Dear colleague,

If the band edge of a substrate moves to lower energy on heating, a film that absorbs across this edge makes a thermometer that locates this edge at a fixed optical depth read high, although the temperature has not changed. Beyond a definite thickness the thermometer has no edge left to find. Here is the calculation for GaSb on GaAs, set out as a problem with its solution.

THE PROBLEM

Your GaAs wafer has thickness L = 0.5 mm and the uniform temperature T₀ = 770 K. On it you grow a planar GaSb layer of uniform thickness d. Light crosses film and wafer once at normal incidence, and a spectrometer records the transmitted fraction τ at photon energies E in a window from E₁ = 1.00 eV to E₂ = 1.30 eV. I take

τ = K exp(−A),   A = α_s L + α_f d.   (1)

Here α_s and α_f are the intensity absorption coefficients of substrate and film, and A is the total optical depth. The factor K accounts for reflection and window losses. I assume that it is known from the bare wafer and independent of E, T and d. The model contains no interference, no multiple passes and no thermal emission.

The thermometer finds the energy at which A equals the fixed value C = 3. It converts that energy to a temperature with a calibration made on the bare wafer.

The band gaps at 300 K are 1.42 eV for GaAs and 0.73 eV for GaSb (compiled values, listed by Wing, 2021). All other material parameters below are assumed, so the numerical results belong to this model of the stack.

Below its gap E_g the substrate is assumed to have an exponential (Urbach) absorption tail,

α_s = α_g exp[(E − E_g(T))/E₀(T)],   (2)

with an assumed α_g = 10⁴ cm⁻¹. Above the gap, α_s is taken to be at least α_g. From 300 K to 1000 K both the gap and the tail width are assumed linear in T. The gap falls from its compiled value at the assumed rate β = 0.5 meV/K. The width is E₀(T) = E₀ + η(T − T₀), with assumed values E₀ = 12 meV and η = 0.01 meV/K. Written without an argument, E₀ means the width at T₀.

I assume that the gap of the film does not rise on heating, so that the whole window lies at least 0.27 eV above it. For the film I assume α_f = 2 × 10⁴ cm⁻¹, independent of temperature and, until part (e), of energy within the window.

(a) Find the edge of the bare wafer and its temperature coefficient.

(b) Find the shift of the edge and the error of the reading under a film of thickness d = 600 nm, with the wafer held at T₀.

(c) Find the thickness at which the error reaches 5 K, and the thickness at which the criterion fails.

(d) Find the true temperature under the film of part (b) if a controller holds the reading at T₀.

(e) Let α_f rise linearly with energy, on an assumed scale w = 0.5 eV. Decide when the film counts as nearly flat, and examine a thickness of 1800 nm.

(f) Find a criterion from which a flat film drops out.

THE SOLUTION

(a) The bare wafer

Call the edge of the bare wafer E*(T). Setting α_s L = C in (2) and taking the logarithm gives

E*(T) = E_g(T) − Λ E₀(T),   Λ = ln(α_g L/C).   (3)

The product α_g L = 500 exceeds C. The crossing therefore lies below the gap, where (2) applies, and Λ = 5.12. At T₀ the gap is

E_g = 1.42 eV − (0.5 meV/K)(470 K) = 1.185 eV.

The edge lies ΛE₀ = 61.4 meV lower, at E_b = E*(T₀) = 1.124 eV, inside the window.

Both terms of (3) are linear in T, so the calibration is a straight line:

E*(T) = E_b − s(T − T₀),   s = |dE*/dT| = β + ηΛ.   (4)

Numerically, s = 0.5 meV/K + 0.051 meV/K = 0.551 meV/K. The edge moves faster than the gap because the tail widens as the wafer warms. With (3), the optical depth of the substrate can be written as

α_s L = C exp[(E − E*(T))/E₀(T)].   (5)

(b) The shift and the false heating

Define x = α_f d/C, the fraction of the threshold that the film supplies. By (1) and (5), the condition A = C reads

exp[(E − E*(T))/E₀(T)] + x = 1.

The substrate now has to supply the depth C(1 − x) instead of C, and it does so farther down its tail. For x < 1 the crossing is displaced from the bare edge by

ΔE = E − E*(T) = E₀(T) ln(1 − α_f d/C),   (6)

which is negative for any film with 0 < x < 1.

The thermometer attributes this displacement to temperature. With the wafer at T₀, it reports the temperature T₀ + ΔT at which the bare edge would have the observed energy. By (4), E_b − sΔT = E_b + ΔE, and so

ΔT = −E₀ ln(1 − α_f d/C)/|dE*/dT|.   (7)

The error is positive: the reading rises while the wafer stays at T₀. No expansion in x has been made. The width in (7) is the one at the true temperature, and the change of width along the calibration line is contained in s.

Two scales govern the result, a temperature and a thickness:

Θ = E₀/s = (12 meV)/(0.551 meV/K) = 21.8 K,

d_c = C/α_f = 3/(2 × 10⁴ cm⁻¹) = 1500 nm.

In these terms ΔT = −Θ ln(1 − d/d_c). For d = 600 nm the film has optical depth α_f d = 1.20, so x = 0.400 and

ΔE = (12 meV) × ln(0.600) = −6.13 meV,

ΔT = (6.13 meV)/(0.551 meV/K) = 11.12 K.

You would read 781.1 K on a wafer at 770 K.

(c) Tolerance and failure

Differentiating (7) with respect to thickness gives a slope Θ/(d_c − d). The error starts at Θ/d_c = 0.0145 K per nm of film, and each further layer adds more than the one before. Equations (6) and (7) give:

d = 100 nm:  ΔE = -0.83 meV,  ΔT = 1.5 K

d = 300 nm:  ΔE = -2.68 meV,  ΔT = 4.9 K

d = 900 nm:  ΔE = -11.00 meV,  ΔT = 19.9 K

d = 1200 nm:  ΔE = -19.31 meV,  ΔT = 35.0 K

d = 1400 nm:  ΔE = -32.50 meV,  ΔT = 59.0 K

d = 1490 nm:  ΔE = -60.13 meV,  ΔT = 109.1 K

Solving (7) for the thickness at a prescribed error gives

d = d_c [1 − exp(−ΔT/Θ)].   (8)

The tolerance of 5 K is used up at d = 308 nm, which is 20.5 percent of d_c.

As d approaches d_c, expression (7) diverges logarithmically. For d ≥ d_c the film by itself has α_f d ≥ C, and the substrate adds a positive depth at every energy. Then A > C throughout the window, and the criterion has no solution. The failure thickness d_c = 1500 nm contains neither the wafer thickness nor any parameter of the tail.

The finite window cuts off the divergence. Define u₁ = (E₁ − E_b)/E₀ = −10.3. By (6) the crossing reaches E₁ when 1 − x = exp(u₁), which happens 0.050 nm short of d_c. The reading there is T₀ + (E_b − E₁)/s = 994 K. This is the highest reading the window allows, and it lies within the range over which the linear laws were assumed.

(d) With the reading held constant

A controller that holds the reading at T₀ holds the crossing at E_b. Write the true temperature as T₀ − δ, and put ℓ = −ln(1 − x). By (4) the bare edge is then at E_b + sδ, and by (6) the film lowers it by (E₀ − ηδ)ℓ. The two displacements must cancel:

sδ = (E₀ − ηδ)ℓ,   so   δ = E₀ℓ/(s + ηℓ).   (9)

For d = 600 nm, ℓ = 0.511 and δ = 11.02 K. The wafer is really at 759.0 K while the display shows 770 K. The false heating has become a true cooling, smaller than the ΔT of part (b) because the colder wafer has a narrower tail.

(e) A film that is nearly flat

Replace α_f by α_f [1 + (E − E_b)/w], still independent of temperature. This coefficient is positive throughout the window. Keep x and d_c defined by its value α_f at E_b, and put u = (E − E_b)/E₀ and κ = E₀/w = 0.024. At T₀ the criterion becomes

exp(u) + x(1 + κu) = 1,   (10)

and the error of the reading is ΔT = −Θu. The left side increases with u, so there is at most one root.

For 0 < x < 1, let u₀ = ln(1 − x) be the root for a flat film. At u₀ the left side of (10) equals 1 + xκu₀, which is less than 1. At u = 0 it equals 1 + x. The root lies between these points, so (7) is an upper bound on the false heating when the film absorption rises with energy in this way.

Put u = u₀ + ε and keep terms of first order in ε and κ. Equation (10) gives (1 − x)ε + xκu₀ = 0, and hence

ΔT ≈ −Θ ln(1 − x) [1 − κx/(1 − x)].   (11)

The film is thus nearly flat when κx/(1 − x) ≪ 1. Equivalently, its optical depth must change over one tail width by much less than the depth C − α_f d left to the substrate. At 600 nm this ratio is 0.016. Equation (11) gives 10.94 K and the numerical root of (10) gives 10.95 K, against 11.12 K for the flat film.

The condition breaks down as x approaches 1. At x = 1, equation (10) reduces to (−u) exp(−u) = 1/κ. Its root is u = −W(1/κ), where W is the principal branch of the Lambert function, defined by W(z) exp[W(z)] = z. The error at d_c is then finite, ΔT = 59.4 K. The crossing leaves the window when u = u₁, which by (10) occurs at

d = d_c [1 − exp(u₁)]/(1 + κu₁) = 1993 nm.   (12)

To see what a crossing beyond d_c measures, let the temperature vary. At T₀ the exponent in (5) has the derivative 1/E₀ with respect to E and (s − ηu)/E₀ with respect to T. Keeping A equal to C therefore requires

exp(u) [dE + (s − ηu) dT]/E₀ + x dE/w = 0,

so that

dE/dT = −(s − ηu) exp(u)/[exp(u) + κx].   (13)

At d = 1800 nm the root of (10) is u = −6.98, and the reading is high by 152 K. The substrate supplies the fraction exp(u) = 9.3 × 10⁻⁴ of the threshold, and the film supplies the rest. By (13) the crossing moves by 0.019 meV/K, so a true change of 1 K changes the reading by 0.035 K. The slope of the film absorption has preserved a crossing, but that crossing has lost most of its response to the wafer temperature.

The film thickness d that produces a given error ΔT is plotted for the flat film, from (8), and for the sloping film with w = 0.5 eV, from (10), with the wafer at T₀ = 770 K and C = 3. The two curves nearly coincide for thin films, but the flat film levels off at d_c = 1500 nm, where a very small added thickness makes a large added error. The sloping film passes d_c at ΔT = 59.4 K and keeps a crossing in the window up to 1993 nm, at the price of a reading that is far too high.

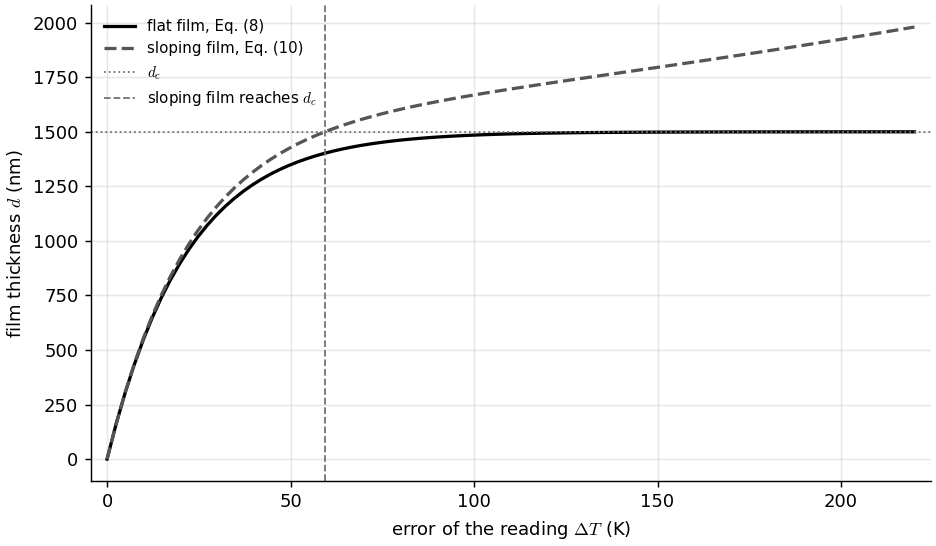

(f) A criterion without the flat film

Measure the optical depth relative to the lower end of the window, and locate the edge by

A(E) − A(E₁) = ln[τ(E₁)/τ(E)] = C.   (14)

Both K and a flat α_f d cancel in this difference. At T₀, equation (5) turns (14) into exp(u) − exp(u₁) = 1, whose root u = ln[1 + exp(u₁)] does not depend on d. Read against the old calibration (4), it gives a temperature that is low by 7.3 × 10⁻⁴ K at every thickness. The criterion now has a solution beyond d_c as well, although the light reaching the spectrometer is reduced by the factor exp(−α_f d), which is 0.027 at 1800 nm.

For the sloping film of part (e), the difference in film depth between E and E₁ remains, and (14) becomes

exp(u) − exp(u₁) + xκ(u − u₁) = 1.   (15)

Its numerical roots give a false heating of 2.2 K at 600 nm and 7.4 K at 1800 nm. With the threshold on the total optical depth, the same two films would make your thermometer read high by 10.9 K and 152 K.

With best wishes